\section*{Kelvin resistor floor: what if the transfer length is not small?}

A cross-bridge Kelvin resistor reports an apparent contact resistivity $\rho_{\rm app}=W_xW_yV/I$, where $W_x\times W_y$ is the contact window. If the semiconductor extends a distance $\delta$ beyond the window, current flowing sideways through this overlap adds to $V$. For $L_T\ll\delta\ll W_x,W_y$, with transfer length $L_T=\sqrt{\rho_c/R_{\rm sh}}$, the reading tends to a floor:
\begin{equation}
\rho_{\rm app}\to kR_{\rm sh}\delta^2,\qquad k=\frac{\Gamma(1/4)^4}{16\pi^2}=\text{1.094}.
\end{equation}
This page keeps $\delta\ll W_x,W_y$ and examines the other assumption, $L_T\ll\delta$.

\subsection*{Where the assumption enters}

Premises: the metal is an equipotential, and the semiconductor is a thin sheet with the same $R_{\rm sh}$ inside and outside the window. Let $\phi$ be the sheet potential relative to the metal. Current $I$ arrives along $+x$ in an arm of width $W_y+2\delta$. The voltage tap leaves along $+y$ with width $W_x+2\delta$ and carries no net current.

Put the origin at the window corner between arm and tap. Locally, the contact fills $x>0,\ y<0$, and insulator fills $x<-\delta,\ y>\delta$. Far into the arm, on this local scale, $\phi\to-\mathcal E x$ with $\mathcal E=R_{\rm sh}I/W_y$.

Since the tap carries no net current, $M=\int\phi\,dx$ is the same on every cross-section $y>\delta$. Far up the tap $\phi=V$, so $V=M/W_x$ to leading order in $\delta/W_x$.

\textbf{The assumption is the boundary condition $\phi=0$ on the contact edge.} It says that the sheet reaches the metal potential as soon as it passes under the window.

With this condition the corner problem is solved by a conformal map from the first quadrant of a complex variable $s$ to $z=x+iy$:
\begin{equation}
\frac{dz}{ds}=a\,\frac{\sqrt{s^4-1}}{s^2},\qquad \phi_0=-a\mathcal E\,\mathrm{Im}\frac1s ,
\end{equation}
with the root that behaves as $s^2$ at large $s$. Real $s$ is the contact edge and imaginary $s$ the insulating edge; the corners lie at $s=1$ and $s=i$. Their separation fixes $a$:
\begin{equation}
\delta=aJ,\qquad J=\int_0^{\pi/2}\sqrt{\sin u}\,du=\frac{(2\pi)^{3/2}}{\Gamma(1/4)^2}.
\end{equation}
In the tap, at distances $r\gg\delta$ from the corner, $\phi_0\to a^2\mathcal E\,y/r^2$. Integrating over $x$ gives $M_0=\pi a^2\mathcal E/2$. Hence $k=\pi/(2J^2)$, which is the floor above.

\subsection*{First correction}

For finite $\rho_c$, the sheet under the window obeys $\nabla^2\phi=\phi/L_T^2$. Away from the corner, $\phi$ decays as $e^{-n/L_T}$ with depth $n$ under the contact. Continuity of potential and current at the edge then gives
\begin{equation}
\phi=L_T\,\frac{\partial\phi}{\partial\nu},
\end{equation}
where $\nu$ points from the contact into the overlap. To first order in $L_T$, the derivative can be taken from $\phi_0$. The map gives $\partial\phi_0/\partial\nu=\mathcal E/\sqrt{|1-s^4|}$.

To find the change $M_1$ in $M$, use the auxiliary field $\psi=a\,\mathrm{Im}\,s$. It is harmonic, vanishes on the contact edge, has no normal derivative on the insulator, and tends to $y$ in the tap. On the contact edge $\partial\psi/\partial\nu=s^2/\sqrt{|1-s^4|}$. Green's identity for $\psi$ and $\phi-\phi_0$ gives
\begin{equation}
M_1=L_T\int\frac{\partial\phi_0}{\partial\nu}\frac{\partial\psi}{\partial\nu}\,dl
=L_T\,a\mathcal E\int_0^\infty\frac{ds}{\sqrt{|1-s^4|}}=\frac{\pi a\mathcal E L_T}{J}.
\end{equation}
The last step uses beta functions. Dividing by $M_0$ and using $\delta=aJ$ gives $M_1/M_0=2L_T/\delta$, so
\begin{equation}
\rho_{\rm app}=kR_{\rm sh}\delta^2\left[1+\frac{2L_T}{\delta}+O\!\left(\left(\frac{L_T}{\delta}\right)^{4/3}\right)\right].
\end{equation}
To first order, the overlap has grown from $\delta$ to $\delta+L_T$.

The power $4/3$ comes from the contact corner. Both normal derivatives vary there as $r^{-1/3}$, with $r$ the distance from the corner, and the edge condition fails within about $L_T$ of it. That stretch contributes in proportion to $L_T\int_0^{L_T}r^{-2/3}dr\propto L_T^{4/3}$.

\subsection*{Size for NiGe on p$^+$ Ge}

Take $\delta=$ 200 nm, and model the contact with assumed values $R_{\rm sh}=$ 250 $\Omega$ per square and $\rho_c=$ 10⁻⁹ $\Omega\,\mathrm{cm}^2$. Then:
\begin{itemize}
\item The transfer length is 20 nm.
\item The floor is 1.09 × 10⁻⁷ $\Omega\,\mathrm{cm}^2$.
\item The first correction adds 20\%, or 2.19 × 10⁻⁸ $\Omega\,\mathrm{cm}^2$.
\end{itemize}

This correction is larger than $\rho_c$ itself. Since $\rho_c=R_{\rm sh}L_T^2$, their ratio is $2k\delta/L_T$, here 21.9. Subtracting the floor and calling the difference $\rho_c$ would therefore overestimate it by that factor, to first order. The difference varies as $\sqrt{\rho_c}$, and the first-order inversion is
\begin{equation}
\rho_c=\frac{\left(\rho_{\rm app}-kR_{\rm sh}\delta^2\right)^2}{4k^2R_{\rm sh}\delta^2}.
\end{equation}

The first correction stays above $\rho_c$ over the whole range, and their ratio grows as $\rho_c$ falls. Both are plotted against $\rho_c$, together with the floor, for fixed $\delta=$ 200 nm and $R_{\rm sh}=$ 250 $\Omega$ per square.

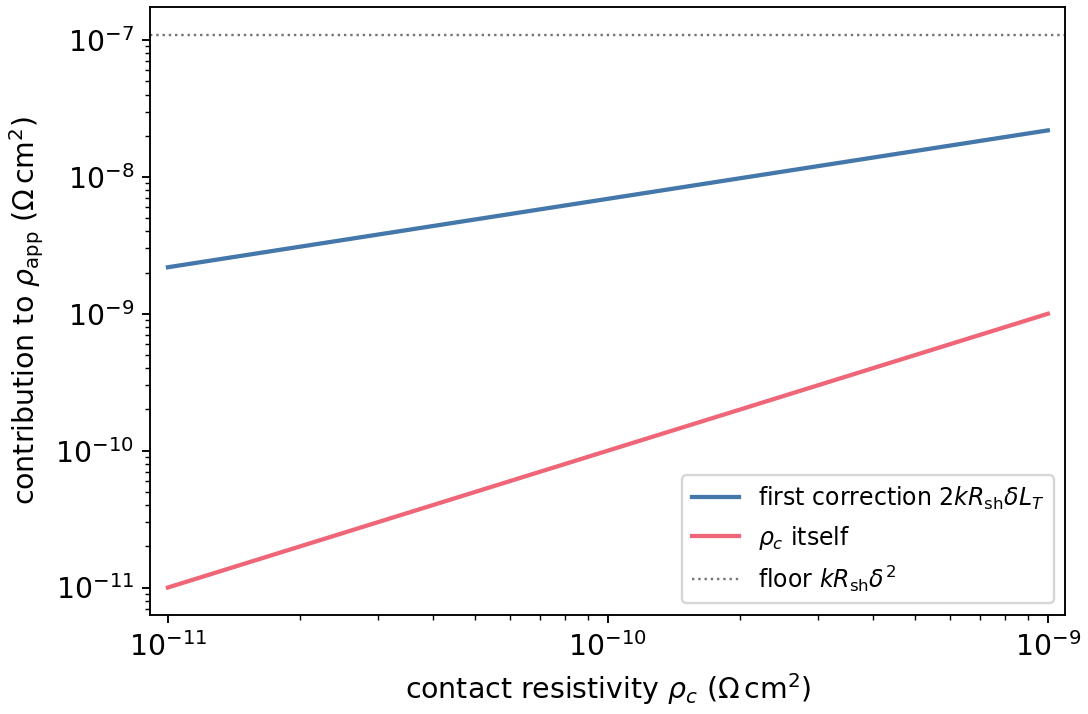

